# Reading the non-adiabatic term out of the Li⁺ 1s$n$h levels

An electron far outside a spherical core feels, besides the Coulomb attraction, the polarisation potential

$$V(r)=-\frac{\alpha_d}{2r^4}-\frac{C}{2r^6},\qquad C=\alpha_q-6\beta. \tag{1}$$

Here $\alpha_d$ and $\alpha_q$ are the static dipole and quadrupole polarisabilities of the core, and $\beta$ is the coefficient of the non-adiabatic correction. These three numbers are the unknowns. The data are five level positions of Li⁺.

### 1. Beside the Hamiltonian: the premises

Atomic units are used unless a unit is written. The nucleus is a fixed point charge $Z$. The two electrons are non-relativistic, have no spin interactions and are treated as distinguishable, so there is no exchange. With the core electron at $\boldsymbol\rho$, the outer electron at $\mathbf r$ and $\zeta=Z-1$, the Hamiltonian is $H_c+H_R+U$, where

$$H_c=-\tfrac12\nabla_\rho^2-\frac Z\rho,\qquad H_R=-\tfrac12\nabla^2-\frac\zeta r,\qquad U=\frac1{|\mathbf r-\boldsymbol\rho|}-\frac1r .$$

The model takes the multipole expansion of $U$ for $r>\rho$, uses it at all $r$, and ends it after the quadrupole:

$$U=\boldsymbol\rho\cdot\mathbf f+\frac{\rho^2P_2(\cos\theta)}{r^3},\qquad \mathbf f=\frac{\mathbf r}{r^3}. \tag{2}$$

The angle $\theta$ lies between the two position vectors. This coupling is treated to second order.

The unperturbed state is the core ground state $|0\rangle$, of energy $E_0$, times a hydrogenic orbital $\psi$ of energy $e_n=-\zeta^2/(2n^2)$. For the 1s$n$h series of Li⁺, $Z=3$, $\zeta=2$, $l=5$ and $n\ge6$. Since $\psi\propto r^5$ near the origin, the moments $Q_p=\langle\psi|r^{-p}|\psi\rangle$ exist for $p\le12$, and the integrations by parts below leave no term at $r=0$.

### 2. Beside the second-order sum: which terms it contains

The orbitals of one $n$ are degenerate in $l$. With an s core, however, $l$ is the total orbital angular momentum, which $U$ conserves, so non-degenerate perturbation theory applies.

Both multipoles in (2) average to zero over a spherical core. The first-order shift therefore vanishes, and so does every second-order term in which the core stays in $|0\rangle$. What remains is

$$E^{(2)}=-\sum_{k\ne0}\sum_m\frac{|\langle k,m|U|0,\psi\rangle|^2}{\Delta_k+\omega_m}, \tag{3}$$

where $\Delta_k=E_k-E_0$ is the excitation energy of the core and $\omega_m=e_m-e_n$ is the energy change of the outer electron. Both sums include the continuum. The dipole takes the core to p states and the quadrupole takes it to d states, so there is no cross term.

No denominator vanishes. The Li²⁺ core has $\Delta_k\ge3Z^2/8=27/8$. The outer electron reaches angular momenta of at least 3, hence energies $e_m\ge-\zeta^2/32=-1/8$, so that $\omega_m>-1/8$. Together these give

$$\Delta_k+\omega_m>\tfrac{26}{27}\,\Delta_k. \tag{4}$$

### 3. Beside "expand the denominator": an identity with a remainder

In the continuum $\omega_m$ has no upper bound, so a geometric series in $\omega_m/\Delta_k$ does not converge for every term of (3). The step can be made with an identity instead:

$$\frac1{\Delta+\omega}=\frac1\Delta-\frac{\omega}{\Delta^2}+\frac{\omega^2}{\Delta^2(\Delta+\omega)}. \tag{5}$$

The last premise of the model is to keep the first two terms for the dipole and the first term for the quadrupole. Comment 11 bounds the dipole remainder.

Let $z$ be the component of $\boldsymbol\rho$ along a fixed axis, and let $P_2$ now refer to that axis. The core constants are defined by

$$\alpha_d=2\sum_{k\ne0}\frac{|\langle0|z|k\rangle|^2}{\Delta_k},\qquad \alpha_q=2\sum_{k\ne0}\frac{|\langle0|\rho^2P_2|k\rangle|^2}{\Delta_k},\qquad \beta=\sum_{k\ne0}\frac{|\langle0|z|k\rangle|^2}{\Delta_k^2}. \tag{6}$$

All three are positive. In this convention $\beta$ carries no factor 2.

Because the core is spherical, the sum of $\langle0|\rho_i|k\rangle\langle k|\rho_j|0\rangle$ over the states of one energy is $\delta_{ij}$ times the sum of $|\langle0|z|k\rangle|^2$. The dipole part of (3) is then

$$-\sum_{k\ne0}|\langle0|z|k\rangle|^2\sum_{i,m}\frac{|\langle m|f_i|\psi\rangle|^2}{\Delta_k+\omega_m}.$$

The first term of (5) does not depend on $m$. Closure over $m$, with $\mathbf f\cdot\mathbf f=r^{-4}$, turns it into $-\alpha_dQ_4/2$. For the quadrupole, closure leaves a core sum at fixed $\mathbf r$, and taking $\mathbf r$ as the axis gives $-\alpha_qQ_6/2$. These two terms are called adiabatic: they are the second-order energy of the core with the outer electron held still, averaged over $\psi$.

### 4. Beside the factor 6: four plus one plus one

The second term of (5) contributes

$$+\beta\sum_{i,m}\omega_m|\langle m|f_i|\psi\rangle|^2=\beta\sum_i\langle\psi|f_i(H_R-e_n)f_i|\psi\rangle .$$

Since $(H_R-e_n)\psi=0$, each expectation value on the right is half that of the double commutator $[f_i,[H_R,f_i]]$. The Coulomb potential commutes with $f_i$, so

$$[H_R,f_i]=-\nabla f_i\cdot\nabla-\tfrac12(\nabla^2f_i),\qquad [f_i,[H_R,f_i]]=|\nabla f_i|^2. \tag{7}$$

No derivative operator survives. This is why a correction that stems from the motion of the outer electron can be written as a local potential, independent of $n$, $l$ and $\zeta$.

The matrix $\partial_jf_i=(\delta_{ij}-3\hat r_i\hat r_j)/r^3$ has the eigenvalue $-2/r^3$ along $\mathbf r$ and the eigenvalue $1/r^3$ in each of the two transverse directions. Hence

$$\sum_i|\nabla f_i|^2=\frac{4+1+1}{r^6}=\frac6{r^6}.$$

The 4 comes from the changing strength of the field at the core, and the two 1s come from its changing direction. The non-adiabatic energy is $+3\beta Q_6$, which is repulsive. Adding the adiabatic terms gives

$$E^{(2)}=-\tfrac12\alpha_dQ_4-\tfrac12(\alpha_q-6\beta)Q_6. \tag{8}$$

This is the meaning of (1): its expectation value in $\psi$ is the level shift of the model.

### 5. Beside the expectation values: what separates the two terms

Kramers' relation for hydrogenic bound states, written for inverse powers with $1\le p\le2l$, is

$$\frac p4\left[(2l+1)^2-p^2\right]Q_{p+2}=(2p-1)\,\zeta\,Q_{p+1}-(p-1)\frac{\zeta^2}{n^2}\,Q_p .$$

Starting from $Q_2=\zeta^2/[n^3(l+\frac12)]$, it yields all the moments needed here. In particular,

$$Q_4=\frac{\zeta^4\,[3n^2-l(l+1)]}{2n^5\,(l-\frac12)\,l\,(l+\frac12)(l+1)(l+\frac32)} .$$

Two more steps give, for $l=5$ and $\zeta=2$,

$$x_n\equiv\frac{Q_6}{Q_4}=\frac1{63}\left[1-\frac{36}{5n^2}-\frac{39}{5(n^2-10)}\right]. \tag{9}$$

Both $Q_4$ and $Q_6$ fall as $n^{-3}$ at large $n$, so the leading power of $n$ does not tell them apart. The separation rests on the variation of $x_n$, which rises from $1/126$ at $n=6$ towards $1/63$. The whole series spans a factor of two in $x_n$.

### 6. Beside the data: a straight line

Let $\nu_n=-E^{(2)}E_h/h$, where $E_h$ is the hartree and $h$ is Planck's constant. This is the binding energy of the level in excess of the hydrogenic value, expressed as a frequency. Dividing (8) by $-Q_4/2$ gives

$$y_n\equiv\frac{2h\nu_n}{E_hQ_4}=\alpha_d+C\,x_n. \tag{10}$$

The frequencies below are made for this exercise. They were generated from (8), given a small scatter and rounded to two decimals. Their errors are taken as independent, with zero mean and standard deviation $\sigma=$ 0.02 MHz. The $x_n$ carry no error, and the error of $y_n$ is $\sigma_n=2h\sigma/(E_hQ_4)$.

| $n$ | $\nu_n$ (MHz) | $Q_4$ | $x_n$ | $y_n$ | $\sigma_n$ |
|---|---|---|---|---|---|
| 6 | 3028.68 | 1.66272 × 10⁻⁵ | 0.007937 | 0.0553681 | 3.7 × 10⁻⁷ |
| 7 | 2099.68 | 1.15392 × 10⁻⁵ | 0.010366 | 0.0553098 | 5.3 × 10⁻⁷ |
| 8 | 1490.27 | 8.19493 × 10⁻⁶ | 0.011795 | 0.0552770 | 7.4 × 10⁻⁷ |
| 10 | 813.32 | 4.47552 × 10⁻⁶ | 0.013354 | 0.0552386 | 1.4 × 10⁻⁶ |
| 12 | 486.51 | 2.67793 × 10⁻⁶ | 0.014155 | 0.0552226 | 2.3 × 10⁻⁶ |

The $y_n$ fall as $x_n$ rises, so the slope $C$ is negative.

### 7. Beside the fit: how the errors carry through

Minimise $\chi^2=\sum_nw_n(y_n-\alpha_d-Cx_n)^2$ with weights $w_n=1/\sigma_n^2$. Define

$$W=\sum_nw_n,\qquad \bar x=\frac1W\sum_nw_nx_n,\qquad S=\sum_nw_n(x_n-\bar x)^2 .$$

Write the line as $(\alpha_d+C\bar x)+C(x_n-\bar x)$. The two normal equations then decouple, because $\sum_nw_n(x_n-\bar x)=0$. Their solution is linear in the data:

$$\hat C=\sum_nc_ny_n,\quad c_n=\frac{w_n(x_n-\bar x)}S;\qquad \hat\alpha_d=\sum_na_ny_n,\quad a_n=\frac{w_n}W-\bar x\,c_n. \tag{11}$$

For independent errors, the covariance of two such sums is the sum of the products of their coefficients, each multiplied by $\sigma_n^2=1/w_n$. With $\sum_nc_n=0$ and $\sum_nc_n^2/w_n=1/S$, this gives

$$\sigma_C^2=\frac1S,\qquad \sigma_\alpha^2=\frac1W+\frac{\bar x^2}S,\qquad \operatorname{cov}(\hat\alpha_d,\hat C)=-\frac{\bar x}S. \tag{12}$$

The table yields $W=$ 1.36 × 10¹³, $\bar x=$ 0.009396 and $S=$ 4.27 × 10⁷. The inferred parameters are

- $\hat\alpha_d=$ 0.0555565 ± 0.0000015,
- $\hat C=$ -0.02374 ± 0.00015.

The minimum is $\chi^2=$ 3.0 for three degrees of freedom. The relative errors are 2.6 × 10⁻⁵ for the intercept and 0.0064 for the slope.

The correlation coefficient of the two estimates is -0.983. Its origin is visible in (12). The weighted spread of the abscissae is $\sqrt{S/W}=$ 0.00177, and the intercept at $x=0$ lies 5.3 such spreads from their centre. An error that tilts the line upwards therefore lowers the intercept.

Adding higher members of the series at the same $\sigma$ cannot drive $\sigma_C$ to zero. The weights $w_n\propto Q_4^2$ fall as $n^{-6}$, and $|x_n-\bar x|<1/126$, so $S$ stays finite when the sum is extended over all $n$.

### 8. Beside the slope: what it fixes and what it leaves open

A purely adiabatic potential would have $C=\alpha_q>0$. The fitted slope lies 155 standard errors below zero, and the best fit with $C\ge0$, which is at $C=0$, has $\chi^2=$ 2.4 × 10⁴. Within (1), the data require the non-adiabatic term.

They do not determine $\beta$ itself. The replacement $\alpha_q\to\alpha_q+6t$, $\beta\to\beta+t$ leaves (1) unchanged for any $t$, so no further level of any $n$ or $l$ separates the two constants in this model.

A sum rule supplies a bound. For one electron in a local potential, the oscillator strengths $F_k=2\Delta_k|\langle0|z|k\rangle|^2$ from the ground state are non-negative and add up to 1 (Thomas–Reiche–Kuhn). In terms of them, (6) reads $\alpha_d=\sum F_k\Delta_k^{-2}$ and $2\beta=\sum F_k\Delta_k^{-3}$. Jensen's inequality for the convex function $u^{3/2}$, with $u=\Delta_k^{-2}$, then gives

$$\beta\ge\tfrac12\alpha_d^{3/2},\qquad \alpha_q\ge C+3\alpha_d^{3/2}. \tag{13}$$

With the fitted values, the bound on $\beta$ is 0.00655 and that on $\alpha_q$ is 0.01554 ± 0.00015. The latter error follows by linearising (13) and using (12): its square is $\sigma_C^2+9\hat\alpha_d^{1/2}\operatorname{cov}(\hat\alpha_d,\hat C)+\frac{81}4\hat\alpha_d\sigma_\alpha^2$.

### 9. Beside the hydrogenic constants: the sums in closed form

Let $\phi_0\propto e^{-Z\rho}$ be the core ground state. For $\lambda=1,2$, the function $\Phi_\lambda=\sum_{k\ne0}|k\rangle\langle k|\rho^\lambda P_\lambda|0\rangle/\Delta_k$ is the solution of $(H_c-E_0)\Phi_\lambda=\rho^\lambda P_\lambda\phi_0$ that is orthogonal to $\phi_0$. Putting $\Phi_\lambda=g_\lambda(\rho)P_\lambda\phi_0$ secures the orthogonality and leaves

$$-\frac12\left[g_\lambda''+\frac2\rho g_\lambda'-\frac{\lambda(\lambda+1)}{\rho^2}g_\lambda\right]+Zg_\lambda'=\rho^\lambda. \tag{14}$$

Substitution confirms the solution

$$g_\lambda=\frac{\rho^{\lambda+1}}{(\lambda+1)Z}+\frac{\rho^\lambda}{\lambda Z^2}.$$

The angular average of $P_\lambda^2$ is $1/(2\lambda+1)$, and the ground-state moments are $\langle\rho^j\rangle=(j+2)!/(2^{j+1}Z^j)$. The squared denominator in $\beta$ needs no new equation, since $\beta=\langle\Phi_1|\Phi_1\rangle$. Thus

$$\alpha_d=\tfrac23\langle\rho g_1\rangle=\frac{2}{3Z^4}\left(\frac{15}4+3\right)=\frac9{2Z^4},$$

$$\alpha_q=\tfrac25\langle\rho^2g_2\rangle=\frac2{5Z^6}\left(\frac{105}4+\frac{45}4\right)=\frac{15}{Z^6},$$

$$\beta=\tfrac13\langle g_1^2\rangle=\frac1{3Z^6}\left(\frac{45}8+\frac{15}2+3\right)=\frac{43}{8Z^6}.$$

It follows that $6\beta/\alpha_q=43/20$ and $C=-69/(4Z^6)$. The non-adiabatic term reverses the sign of the $r^{-6}$ potential for every hydrogenic core.

The data were generated from these expressions with $Z=3$. Taking $\alpha_q=$ 0.020576 as one additional input removes the ambiguity of comment 8 and gives $\hat\beta=(\alpha_q-\hat C)/6$, with error $\sigma_C/6$.

| Quantity | Inferred | Closed form | Difference in standard errors |
|---|---|---|---|
| $\alpha_d$ | 0.0555565 ± 0.0000015 | 0.0555556 | 0.62 |
| $C$ | -0.02374 ± 0.00015 | -0.02366 | -0.52 |
| $\beta$ | 0.007387 ± 0.000026 | 0.007373 | 0.52 |

Each estimate lies within one standard error of its closed form, and the closed forms obey the bounds of comment 8. The last row is a rescaling of the second and is no independent check.

The scaled level shift $y_n$ of (10) is plotted against $x_n$ for the five levels, with $n$ rising from left to right and errors too small to see, together with the fitted line, which reaches $\hat\alpha_d$ at $x=0$. The adiabatic terms alone, with the closed forms for $Z=3$, would give the rising line of slope $\alpha_q=$ 0.02058. The levels fall instead, with slope $\hat C=$ -0.02374, and the difference between the two slopes is the non-adiabatic term $6\hat\beta$.

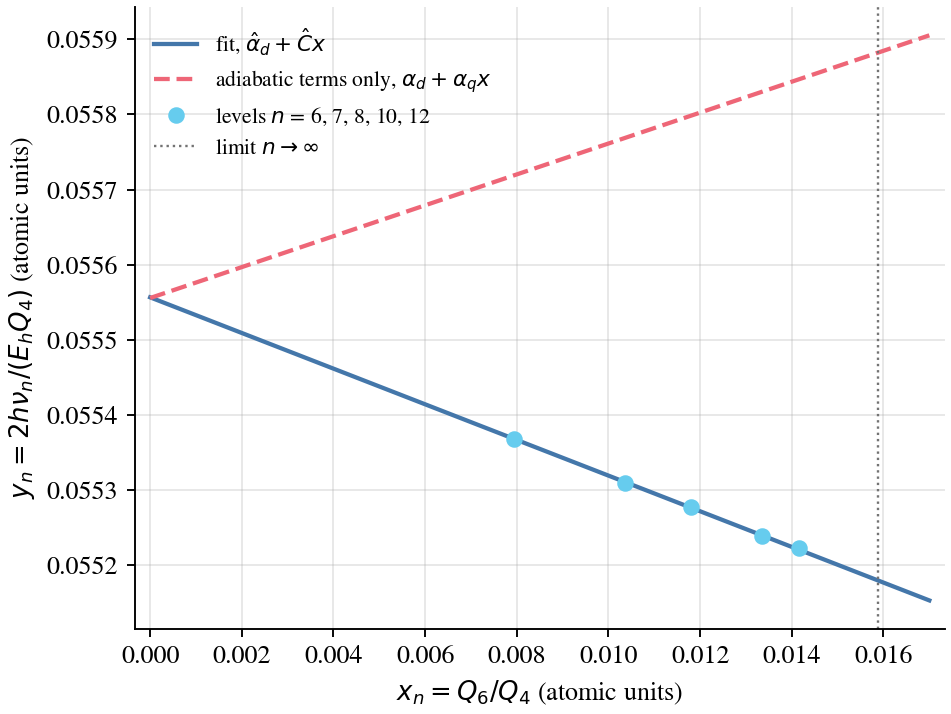

### 10. Beside the error bars: errors shared by all levels

Equation (12) assumes independent errors. Because (11) is linear, any other pattern of changes $\delta y_n$ moves the estimates by

$$\delta\hat\alpha_d=\sum_na_n\,\delta y_n,\qquad \delta\hat C=\sum_nc_n\,\delta y_n. \tag{15}$$

A common scale error in the frequencies multiplies both estimates by the same factor and leaves their ratio unchanged.

An error $\varepsilon$ in the series limit adds $\varepsilon$ to every $\nu_n$. Then $\delta y_n=2h\varepsilon/(E_hQ_4)$, which grows with $n$ as $x_n$ does and so imitates a slope. An assumed offset $\varepsilon=$ 0.1 MHz gives $\delta\hat\alpha_d=$ −4.1 × 10⁻⁶ and $\delta\hat C=$ 7.1 × 10⁻⁴, the latter being 4.7 standard errors. To keep this shift below $\sigma_C$, the limit must be known to 0.021 MHz.

### 11. Beside the dropped remainder: its size and its effect on the fit

The last term of (5) adds to the dipole energy an amount $R_n$, which is negative because all denominators are positive. Replacing $\Delta+\omega$ by $\Delta$ in that term gives the next term of the expansion, $-\gamma G_n$, where

$$\gamma=\sum_{k\ne0}\frac{|\langle0|z|k\rangle|^2}{\Delta_k^3},\qquad G_n=\sum_i\left\|(H_R-e_n)f_i\psi\right\|^2 .$$

Inequality (4) then gives the bound $|R_n|\le\frac{27}{26}\gamma G_n$.

To find $\gamma$, solve (14) for $\lambda=1$ with $g_1$ on the right-hand side. The solution and the resulting sum are

$$\tilde g=\frac{\rho^3}{6Z^2}+\frac{11\rho^2}{12Z^3}+\frac{11\rho}{6Z^4},\qquad \gamma=\tfrac13\langle g_1\tilde g\rangle=\frac{319}{24Z^8}.$$

To find $G_n$, note that $\nabla^2f_i=0$ for $r>0$, so (7) gives $(H_R-e_n)f_i\psi=-\nabla f_i\cdot\nabla\psi$. The eigenvalues of comment 4 weight the radial part of $|\nabla\psi|^2$ by 4 and the transverse part by 1. Therefore

$$G_n=4\int r^{-6}|\nabla\psi|^2\,d^3r-3l(l+1)Q_8 .$$

The Schrödinger equation gives $|\nabla\psi|^2=\frac12\nabla^2|\psi|^2+2(e_n+\zeta/r)|\psi|^2$. Integrating by parts with $\nabla^2r^{-6}=30r^{-8}$ leads to

$$G_n=8e_nQ_6+8\zeta Q_7+[60-3l(l+1)]\,Q_8 .$$

The remainder is thus at most 8.5 % of the retained term $3\beta Q_6$ at $n=6$, and at most 14 % of it at $n=12$.

Suppose that the data had also contained $-\gamma G_n$ and were still fitted with (10). The change $\delta y_n=2\gamma G_n/Q_4$ adds 1.56 MHz to $\nu_6$, yet the line absorbs most of it: no residual changes by more than 0.045 MHz. By (15), $\hat\alpha_d$ would move by −3.7 × 10⁻⁵, which is 0.067 % of its value. The slope $\hat C$ would move by 0.0083, which is 35 % of its magnitude, or 54 standard errors.

The slope would remain negative, but $\hat\beta$ would come out lower by 19 %. The errors (12) are therefore errors within the model (8). From data that contain the next term, that term has to be subtracted before $\beta$ can be inferred to within $\sigma_C/6$.